# Tracer self-diffusion in diamond-lattice semiconductors: DC* products and correlation factors

A tracer atom in a crystal moves when a point defect carries it. For vacancies (V) and self-interstitials (I) the tracer diffusivity is

$$D_{SD}=f_V\,\frac{D_V C_V^*}{C_0}+f_I\,\frac{D_I C_I^*}{C_0}.$$

**Conventions.** $C_0$ is the density of lattice sites, $C_V^*$ and $C_I^*$ are the defect concentrations in thermal equilibrium, and $D_V$ and $D_I$ are the diffusivities of the defects themselves. Every diffusivity follows from $\langle R^2\rangle=6Dt$ at long times. The cubic lattice constant is $a$ and the bond length is $d=\sqrt3\,a/4$, so $C_0=8/a^3$. The four bonds of an atom have unit vectors $\mathbf n_1,\dots,\mathbf n_4$, with

$$\sum_k\mathbf n_k=0,\qquad \mathbf n_j\cdot\mathbf n_k=-\tfrac13\quad(j\ne k).$$

**Premises.** Defects are dilute and independent of each other. The tracer has the same jump rates as the host atoms. Each kind of defect has a single jump rate.

## Problem 1: Why the product DC* appears

A vacancy exchanges places with each of its four neighbours at rate $w$. Find $D_V$. Then find the tracer diffusivity that would result if successive tracer jumps had independent directions.

### Solution

The vacancy jumps at the total rate $4w$. Each jump picks one of four bonds with equal probability, whatever came before. Since the bond vectors sum to zero, the mean of the next jump is zero, and cross terms between jumps vanish. Therefore

$$D_V=\frac{4w\,d^2}{6}=\frac{2}{3}wd^2=\frac{a^2w}{8}.$$

The tracer can jump when a neighbouring site is vacant. Each of its four neighbour sites is vacant with probability $C_V^*/C_0$, so the tracer jumps at the rate $\Gamma=4wC_V^*/C_0$. With independent directions,

$$D_{\text{indep}}=\frac{\Gamma d^2}{6}=\frac{D_VC_V^*}{C_0}.$$

The product has a simple reading: $D_V$ says how fast the carrier moves, and $C_V^*/C_0$ says how often a carrier is at hand.

## Problem 2: What memory does to a random walk

After a tracer jump the vacancy sits on the site that the tracer has just left. The next jump is therefore biased backwards. Let $\mathbf u_i$ be the unit vector of tracer jump $i$, and let $c=\langle\mathbf u_i\cdot\mathbf u_{i+1}\rangle$ be the mean cosine between successive tracer jumps. Express the correlation factor

$$f=\lim_{n\to\infty}\frac{\langle R_n^2\rangle}{n d^2}$$

by $c$, where $n$ counts tracer jumps.

### Solution

Squaring the sum of $n$ jumps gives

$$\frac{\langle R_n^2\rangle}{nd^2}=1+2\sum_{j=1}^{n-1}\left(1-\frac jn\right)\langle\mathbf u_i\cdot\mathbf u_{i+j}\rangle .$$

Two facts fix the averages.

1. The last jump determines where the vacancy is, so earlier jumps carry no further information. If that vacancy escapes, a later one is taken to arrive through all four bonds with equal probability, and its mean contribution is zero.
2. The bond along $\mathbf u_i$ is a threefold axis of the crystal. The mean of the next jump, given $\mathbf u_i$, must lie on this axis, so it equals $c\,\mathbf u_i$. Inversion through the bond centre swaps the two sublattices, so $c$ is the same on both.

Applying the second fact $j$ times gives $\langle\mathbf u_i\cdot\mathbf u_{i+j}\rangle=c^{\,j}$. The sum is then

$$\frac{\langle R_n^2\rangle}{nd^2}=\frac{1+c}{1-c}-\frac{2c\,(1-c^n)}{n(1-c)^2}.$$

For $|c|<1$ the last term vanishes as $n\to\infty$, and

$$f=\frac{1+c}{1-c}.$$

A backward bias, $c<0$, gives $f<1$.

## Problem 3: The vacancy on the diamond lattice

Find $c$ and $f_V$ for the diamond lattice, including every path by which the vacancy can return to the tracer.

### Solution

**Set up the return.** Put the tracer at the origin and its neighbour sites at $\mathbf r_k=d\,\mathbf n_k$. The vacancy starts at $\mathbf r_1$, because the tracer has just jumped in the direction $-\mathbf n_1$. If the vacancy next enters the tracer site from $\mathbf r_k$, the tracer jumps along $\mathbf n_k$.

Let $\mathbf A(\mathbf r)$ be the mean of this $\mathbf n_k$ for a vacancy now at $\mathbf r$, counted as zero if the vacancy never comes back. By the threefold symmetry $\mathbf A(\mathbf r_k)=q\,\mathbf n_k$ with a common number $q$. The previous jump was along $-\mathbf n_1$ and the mean next jump is $q\,\mathbf n_1$, hence

$$c=-q.$$

**Write one vacancy step.** From $\mathbf r_k$ the vacancy hits the tracer with probability 1/4. Set $\mathbf A(0)=0$. Then at every site

$$\mathbf A(\mathbf r)-\frac14\sum_{\text{neighbours}}\mathbf A(\mathbf r')=\begin{cases}\tfrac14\mathbf n_k & \mathbf r=\mathbf r_k\\ 0&\text{otherwise.}\end{cases}$$

The equation holds at the origin too, because $q\sum_k\mathbf n_k=0$.

**Solve it with visit counts.** Consider a walker on the same lattice with no tracer in the way. Let $g_0$, $g_1$ and $g_2$ be its expected numbers of visits to a chosen site when it starts on that site, on a nearest neighbour, or on a second neighbour. The start counts as a visit. By Pólya's theorem these numbers are finite in three dimensions. The solution that decays at large distance is a superposition of the four sources. Two different neighbours of the tracer are second neighbours of each other, so

$$\mathbf A(\mathbf r_j)=\frac14\Big(g_0\mathbf n_j+g_2\sum_{k\neq j}\mathbf n_k\Big)=\frac{g_0-g_2}{4}\,\mathbf n_j .$$

**Find the difference.** The first step of the walker gives two relations:

$$g_0=1+g_1,\qquad g_1=\tfrac14g_0+\tfrac34g_2 .$$

The second one uses the fact that a neighbour of the chosen site has that site and three of its second neighbours around it. Eliminating $g_1$ gives $g_0-g_2=4/3$. Thus

$$q=\frac13,\qquad c=-\frac13,\qquad f_V=\frac{1-1/3}{1+1/3}=\frac12 .$$

An immediate reversal has probability 1/4 and contributes 1/4 to $q$. All longer return paths together contribute the remaining 1/12. The rate $w$ has dropped out, so $f_V$ does not depend on temperature under the stated premises.

## Problem 4: The same factor in a periodic simulation cell

A kinetic Monte Carlo run holds one vacancy in a periodic diamond cell with $N$ sites, the vacant one included. The cell keeps the cubic symmetry, and tracer displacements are followed across the cell boundaries. Which correlation factor per tracer jump does the run converge to? Evaluate its excess over 1/2 for $N=$ 216.

### Solution

In a finite cell the vacancy returns with certainty and the visit counts diverge. Replace them by a function $g$ that obeys

$$g(\mathbf r)-\frac14\sum_{\text{neighbours}}g(\mathbf r')=\delta_{\mathbf r,0}-\frac1N .$$

The right side sums to zero over the cell, so a solution exists, up to an added constant. In the superposition of Problem 3 both this constant and the background $-1/N$ cancel, since $\sum_k\mathbf n_k=0$. The two relations become

$$g_0-g_1=1-\frac1N,\qquad g_1-\tfrac14g_0-\tfrac34g_2=-\frac1N .$$

Adding them gives $\tfrac34(g_0-g_2)=1-2/N$. Therefore

$$q_N=\frac13\left(1-\frac2N\right),\qquad f_N=\frac{1-q_N}{1+q_N}=\frac{N+1}{2N-1}.$$

The relative excess over 1/2 is $3/(2N-1)$. For $N=$ 216 it is 0.696 %, with $f_N=$ 0.5035. The limit $N\to\infty$ returns $f_V=1/2$.

This excess is systematic. A longer run reduces statistical scatter but leaves $f_N$ where it is; a larger cell lowers it.

The plot below shows $f_N$ against the number of sites $N$, with one vacancy in the cell throughout. The curve approaches the infinite-lattice value 1/2 from above, and at $N=$ 216 it already lies close to this limit.

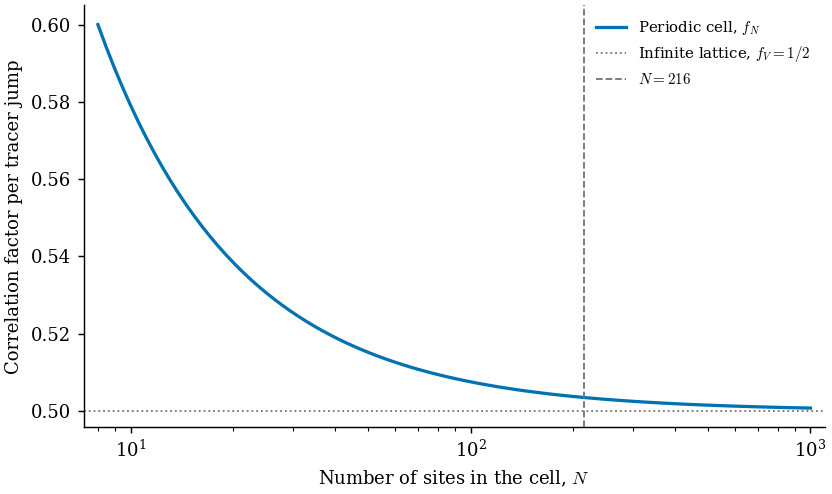

## Problem 5: The interstitialcy factor

Take a self-interstitial that rests on a tetrahedral site. Each tetrahedral site has four nearest lattice atoms at distance $d$, and each lattice atom has four such tetrahedral sites around it. In one event the extra atom enters one of the four lattice sites and pushes its occupant to one of the other three tetrahedral sites around that lattice site. All twelve outcomes are equally likely, and the total event rate per interstitial is $\nu_I$. Find $f_I$.

### Solution

**Defect motion.** Let $\mathbf t_1,\dots,\mathbf t_4$ be the unit vectors from a lattice site to its tetrahedral sites. They obey the same sum and cosine rules as the bonds. The defect moves by $d(\mathbf t_j-\mathbf t_k)$, whose squared length is $d^2(2+2/3)=8d^2/3$. The twelve moves sum to zero, so the defect walk has no memory, and

$$D_I=\frac{\nu_I}{6}\cdot\frac{8d^2}{3}=\frac49\nu_Id^2 .$$

**Tracer jump rate.** Two atoms move by $d$ in each event. The mean jump rate per atom is therefore $2\nu_IC_I^*/C_0$.

**Which tracer jumps are correlated?** Tracer jumps alternate between "in" (tetrahedral to lattice site) and "out" (lattice to tetrahedral site).

- An "in" jump picks one of four directions with equal probability. Its mean is zero whatever came before.
- An "out" jump remembers the preceding "in" jump, because the interstitial is still nearby.

Let the tracer enter its lattice site from tetrahedral site 1, along $-\mathbf t_1$. The atom it pushes out goes to one of the other three sites, whose mean direction is $-\mathbf t_1/3$. Let an interstitial that starts at site $k$ return to eject the tracer from a site whose mean direction is $q_I\mathbf t_k$. The ejected tracer leaves towards one of the three remaining sites, which gives another factor $-1/3$. The mean "out" vector is thus $+q_I\mathbf t_1/9$, and the mean cosine with the "in" jump is $-q_I/9$.

**Return of the interstitial.** Let $\mathbf B(\mathbf r)$ be the mean direction of the ejecting site for an interstitial at $\mathbf r$, so that $\mathbf B=q_I\mathbf t_k$ at site $k$. From site $k$ the interstitial ejects the tracer with probability 1/4. The other nine of its twelve moves continue the walk. Adding the three missing moves completes the average over all twelve neighbouring tetrahedral positions. These three moves contribute $\tfrac1{12}\sum_{j\ne k}q_I\mathbf t_j=-q_I\mathbf t_k/12$, so

$$\mathbf B-\langle\mathbf B\rangle_{12}=\left(\frac14+\frac{q_I}{12}\right)\mathbf t_k\quad\text{at site }k,$$

and zero elsewhere. For the free walk on these positions, let $h_0$ and $h_1$ be the visit counts from the site itself and from one of its twelve neighbours. The first step gives $h_0-h_1=1$. The four sites around the tracer are neighbours of each other in this walk, so superposition gives

$$q_I=\left(\frac14+\frac{q_I}{12}\right)(h_0-h_1)=\frac14+\frac{q_I}{12}\quad\Rightarrow\quad q_I=\frac3{11}.$$

**Assemble.** Half of the successive pairs are "in–out" pairs. Over many jumps the mean squared displacement per jump is $d^2(1-q_I/9)=\tfrac{32}{33}d^2$. Dividing the tracer diffusivity by $D_IC_I^*/C_0$ yields

$$f_I=\frac{2d^2}{8d^2/3}\cdot\frac{32}{33}=\frac34\cdot\frac{32}{33}=\frac8{11},$$

which is 0.727. The factor 3/4 is geometric: the defect is displaced farther than either of the atoms that carry it. The factor 32/33 is the memory effect. The symbol $f_I$ in the sum of DC* products contains both.

## Problem 6: Adding the mechanisms

Both defects are present. Derive $D_{SD}$ and its apparent activation enthalpy $Q=-\partial\ln D_{SD}/\partial(1/k_BT)$, if each product $D_XC_X^*$ follows an Arrhenius law with enthalpy $Q_X$.

### Solution

Split the tracer displacement into $\mathbf R=\mathbf R_V+\mathbf R_I$. The two kinds of defect are independent, so $\langle\mathbf R_V\cdot\mathbf R_I\rangle=0$ and the mean squares add:

$$D_{SD}=\frac12\,\frac{D_VC_V^*}{C_0}+\frac8{11}\,\frac{D_IC_I^*}{C_0}.$$

Let $\varphi_I$ be the fraction of $D_{SD}$ contributed by the second term. Differentiating the logarithm of a sum of two exponentials gives the weighted mean

$$Q=(1-\varphi_I)\,Q_V+\varphi_I\,Q_I .$$

The correlation factors are constants here and leave each $Q_X$ unchanged. For a thermally activated defect $Q_X=H_X^f+H_X^m$, the sum of its formation and migration enthalpies.

## Problem 7: Germanium with vacancies in charge

An undoped germanium layer stack contains a sharp step in the fraction of a tracer isotope. It is annealed at 1100 K for 3600 s. Use a model with neutral defects and these parameters:

| Quantity | Vacancy | Interstitial |
|---|---|---|
| Formation enthalpy $H^f$ (assumed) | 2.5 eV | 3.5 eV |
| Migration enthalpy $H^m$ (assumed) | 0.6 eV | 0.5 eV |
| Formation entropy $S^f$ (assumed) | 9 $k_B$ | 9 $k_B$ |

The lattice constant is assumed to be 0.57 nm. The attempt frequency of both defects is assumed to be $\nu_0=c_{\text{light}}\tilde\nu$, where $\tilde\nu=$ 300.9 cm⁻¹ is the compiled transverse-optical wavenumber of Ge (300 K, Ioffe Institute).

Find (a) the tracer diffusivity and the interstitial share, (b) the apparent activation enthalpy, (c) the width of the annealed step, and (d) the vacancy transport product that a tracer measurement reveals.

### Solution

**(a) Diffusivity.** There is one vacancy site per lattice site. The diamond structure also has one tetrahedral site per lattice site. For both defects, then,

$$\frac{C_X^*}{C_0}=\exp\!\left(\frac{S^f}{k_B}-\frac{H_X^f}{k_BT}\right).$$

Each single jump has the rate $w_X=\nu_0\exp(-H_X^m/k_BT)$. The vacancy has $D_V=a^2w_V/8$ from Problem 1. The interstitial has twelve moves, so $\nu_I=12w_I$ and Problem 5 gives $D_I=a^2w_I$. The results are:

| Quantity | Value |
|---|---|
| $\nu_0$ | 9.02 THz |
| $C_0$ | 4.32 × 10²² cm⁻³ |
| $C_V^*$ | 1.23 × 10¹⁵ cm⁻³ |
| $D_V$ | 6.53 × 10⁻⁶ cm²/s |
| Vacancy term, $\tfrac12D_VC_V^*/C_0$ | 9.30 × 10⁻¹⁴ cm²/s |
| Interstitial term, $\tfrac8{11}D_IC_I^*/C_0$ | 8.14 × 10⁻¹⁷ cm²/s |
| $D_{SD}$ | 9.31 × 10⁻¹⁴ cm²/s |

The interstitial share is $\varphi_I=$ 0.0875 %. Vacancies dominate in this model because of the assumed enthalpies: the interstitial has the larger $f$ and the lower migration barrier, but its higher formation enthalpy makes it far rarer. To this accuracy

$$D_{SD}\approx\frac12\,\frac{D_VC_V^*}{C_0}.$$

**(b) Activation enthalpy.** The vacancy value is $Q_V=H_V^f+H_V^m=$ 3.10 eV. The interstitial term raises the apparent value by $\varphi_I(Q_I-Q_V)=$ 0.787 meV. An Arrhenius plot of tracer data in this regime thus yields the sum of the two vacancy enthalpies, and the plot alone does not separate them.

**(c) Step width.** Let the tracer fraction be 1 on one side and 0 on the other, with both sides much thicker than the diffusion length. The solution of the diffusion equation is

$$p(x,t)=\frac12\operatorname{erfc}\!\left(\frac{x}{2\sqrt{D_{SD}t}}\right).$$

The distance over which $p$ falls from 9/10 to 1/10 is $4\xi\sqrt{D_{SD}t}$, where $\tfrac12\operatorname{erfc}\xi=\tfrac1{10}$ and $\xi=$ 0.906. The anneal gives a width of 664 nm.

In the same time a vacancy covers a length $\sqrt{D_Vt}=$ 1.53 mm. If the surface is an effective source and sink of vacancies and the step lies much less than this length below it, the surface can restore $C_V^*$ throughout the broadened step, as the use of equilibrium concentrations requires.

**(d) Transport product.** Solving the vacancy-dominated form for the defect quantities gives

$$D_VC_V^*\approx 2\,C_0D_{SD},$$

or 8.04 × 10⁹ cm⁻¹ s⁻¹ in this model. Setting $f_V=1$ would make the inferred product too small by a factor of two. A process simulator that takes $D_VC_V^*$ from tracer data needs this factor, because vacancy fluxes depend on the full product while the tracer records half of it.